\section*{Guard band for an array of ageing transistors}

\subsection*{Model and conventions}

A memory macro holds $n=64$ sense amplifiers. Each has one critical transistor, and $X_i\ge 0$ is the magnitude of the threshold-voltage shift of the transistor in amplifier $i$ at the end of life. The array fails if at least one shift exceeds the margin $x$. With the events $A_i=\{X_i>x\}$, the array failure probability is $\Pr(A_1\cup\dots\cup A_n)$, and it may be at most $p=0.01$.

All $X_i$ have the same distribution. In each transistor a random number $K$ of traps becomes charged, and $K$ is Poisson distributed with mean $N$. Each charged trap adds a step to the shift. The steps are exponentially distributed with mean $h$, independent of one another and of $K$. The mean shift is therefore $Nh$. The model system has the assumed values $N=10$ and $h=2$ mV.

The amplifiers share a supply and a stress history, so the shifts of different transistors may depend on one another. Their joint distribution is not given. The task is to find a margin that keeps the array failure probability at or below $p$ whatever that joint distribution is.

\subsection*{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its answer.}

The failure probabilities of the single transistors are to be added:
\begin{equation}
\Pr(A_1\cup\dots\cup A_n)\le\sum_{i=1}^{n}\Pr(A_i)
\quad\mbox{provided that the } A_i \mbox{ are independent.}
\label{eq:faulty}
\end{equation}
The amplifiers share their stress history, so independence cannot be assumed and the sum is not available. A bound on the tail of a single transistor is then of no use for the array.

Mean values do add under any dependence. The largest shift is at most the total shift $S=X_1+\dots+X_n$, whose mean is $nNh$. Markov's inequality for the nonnegative variable $S$ gives
\begin{equation}
\Pr(A_1\cup\dots\cup A_n)\le\Pr(S>x)\le\frac{nNh}{x}.
\label{eq:markov}
\end{equation}
Setting the right-hand side equal to $p$ yields the margin
\begin{equation}
x_{\mathrm{w}}=\frac{nNh}{p}.
\label{eq:wrong}
\end{equation}
\textbf{Wrong answer:} without independence the array needs a margin of $x_{\mathrm{w}}=128$ V, and no smaller margin carries a guarantee.

\subsection*{The symptom}

Test the answer on a case of complete dependence, in which all shifts are equal: $X_1=X_2=\dots=X_n$. The array then fails exactly when the first transistor fails. Markov's inequality, applied to this one transistor, gives
\begin{equation}
\Pr(A_1\cup\dots\cup A_n)=\Pr(X_1>x)\le\frac{Nh}{x},
\label{eq:equal}
\end{equation}
so a margin of $Nh/p=2$ V suffices. This is smaller than $x_{\mathrm{w}}$ by the factor $n$. The attempt blames dependence for its large margin, yet complete dependence removes the factor $n$ from the attempt's own inequality. This makes the claim that dependence forces the margin up to $x_{\mathrm{w}}$ suspect, but one case does not refute it.

\subsection*{The faults}

The attempt has two faults. One is that (\ref{eq:markov}) shows only that $x_{\mathrm{w}}$ suffices, not that it is needed. The other is the proviso in (\ref{eq:faulty}). Independence of the $A_i$ implies the product rule
\begin{equation}
\Pr(\mbox{no failure})=\prod_{i=1}^{n}\bigl[1-\Pr(A_i)\bigr],
\label{eq:product}
\end{equation}
which is an equation for the joint probability. The sum in (\ref{eq:faulty}) is an upper bound, and it follows from counting. Let $I_i=1$ if $A_i$ occurs and $I_i=0$ otherwise, and let $I=1$ if at least one $A_i$ occurs and $I=0$ otherwise. In every outcome
\begin{equation}
I\le I_1+I_2+\dots+I_n ,
\label{eq:indicator}
\end{equation}
because $I=1$ requires at least one term on the right to be 1. Taking mean values on both sides gives
\begin{equation}
\Pr(A_1\cup\dots\cup A_n)\le\sum_{i=1}^{n}\Pr(A_i)=n\Pr(X_1>x).
\label{eq:union}
\end{equation}
The mean of a sum is the sum of the means under any joint distribution, so no proviso remains. The last step uses the common distribution of the $X_i$.

\subsection*{The mended derivation}

It remains to bound the tail of one transistor. Here independence does enter, but between the steps inside that transistor. Take $0<s<1/h$ and write $u=1-sh$, so that $0<u<1$. One step $D$ has
\begin{equation}
\langle e^{sD}\rangle=\int_0^\infty\frac{1}{h}\,e^{sv-v/h}\,dv=\frac{1}{1-sh}=\frac1u .
\label{eq:step}
\end{equation}
For $K=k$ independent steps the mean of $e^{sX}$ is $u^{-k}$. Averaging over the Poisson distribution gives
\begin{equation}
\langle e^{sX}\rangle=\sum_{k=0}^{\infty}e^{-N}\frac{N^k}{k!}\,u^{-k}
=\exp\left(\frac Nu-N\right).
\label{eq:mgf}
\end{equation}
Markov's inequality for $e^{sX}$, with $y=x/h$ and $sx=(1-u)y$, reads
\begin{equation}
\Pr(X>x)\le e^{-sx}\langle e^{sX}\rangle=e^{g(u)},\qquad
g(u)=-(1-u)y+\frac Nu-N .
\label{eq:chernoff}
\end{equation}
The derivative $g'(u)=y-N/u^2$ vanishes at $u=\sqrt{N/y}$, and $g''(u)=2N/u^3>0$ makes this a minimum. It lies between 0 and 1 when $y>N$, that is, when $x>Nh$. Inserting it gives
\begin{equation}
g=-y+2\sqrt{Ny}-N=-\left(\sqrt y-\sqrt N\right)^2 .
\label{eq:minimum}
\end{equation}
With (\ref{eq:union}) the array obeys
\begin{equation}
\Pr(A_1\cup\dots\cup A_n)\le
n\exp\left[-\left(\sqrt{x/h}-\sqrt N\right)^2\right],\qquad x>Nh .
\label{eq:array}
\end{equation}
The right-hand side equals $p$ when $\sqrt{x/h}-\sqrt N=\sqrt{\ln(n/p)}$, where the positive root belongs to $x>Nh$. The guaranteed margin is
\begin{equation}
x_{\mathrm{g}}=h\left(\sqrt N+\sqrt{\ln(n/p)}\right)^2 .
\label{eq:margin}
\end{equation}
For $0<p<1$ the logarithm is positive, so $x_{\mathrm{g}}>Nh$ as required. The premises are the common single-transistor distribution, the Poisson and exponential laws inside each transistor, and the independence of the steps there from one another and of $K$. Independence between transistors is not among them.

\subsection*{The size of the error}

For the model macro the margins are as follows.

\begin{center}
\begin{tabular}{lr}
Quantity & Value in mV\\
\hline
Mean shift $Nh$ & 20\\
Guaranteed margin $x_{\mathrm{g}}$ & 75.0\\
Margin $x_{\mathrm{w}}$ of the wrong attempt & 1.28 × 10⁵
\end{tabular}
\end{center}

The wrong attempt asks for 1710 times the margin that already carries the guarantee. The excess is 127.9 V.

The two results also grow differently with the array. Doubling the number of amplifiers doubles $x_{\mathrm{w}}$, whereas it raises $x_{\mathrm{g}}$ by 2.84 mV, because $n$ enters (\ref{eq:margin}) through a logarithm.

The margin $x_{\mathrm{w}}$ of the wrong attempt is compared with the guaranteed margin $x_{\mathrm{g}}$ in the figure, as the number $n$ of amplifiers varies at fixed $p=0.01$, $N=10$ and $h=2$ mV. On the logarithmic axes $x_{\mathrm{w}}$ climbs in proportion to $n$, while $x_{\mathrm{g}}$ stays almost flat, so the gap between them widens as the array grows.

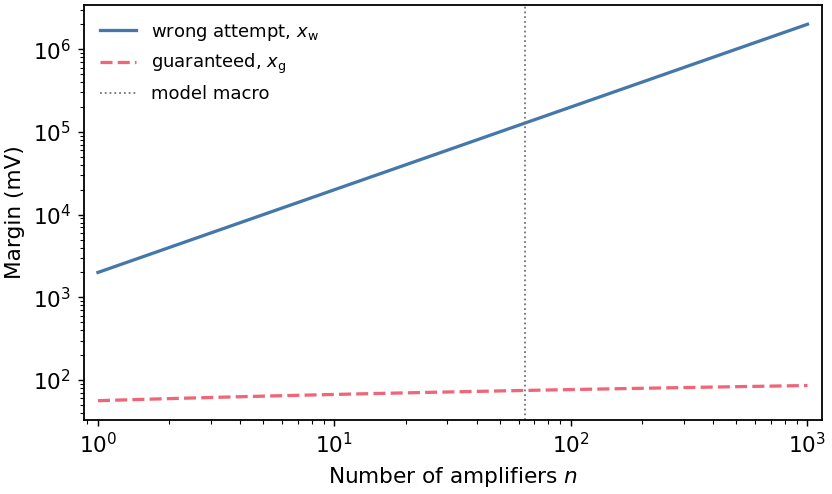

Finally, suppose that independence between the transistors were established after all. If the single-transistor tail is at most $b$, the product rule (\ref{eq:product}) bounds the array failure probability by $1-(1-b)^n$. This equals $p$ for
\begin{equation}
b=1-(1-p)^{1/n},
\label{eq:indep}
\end{equation}
and the same tail bound then gives the margin $h(\sqrt N+\sqrt{\ln(1/b)})^2$. It lies below $x_{\mathrm{g}}$ by 0.0204 mV. That difference is what knowledge of independence would save in this macro when the tail bound (\ref{eq:minimum}) is used. The guarantee itself stands without it.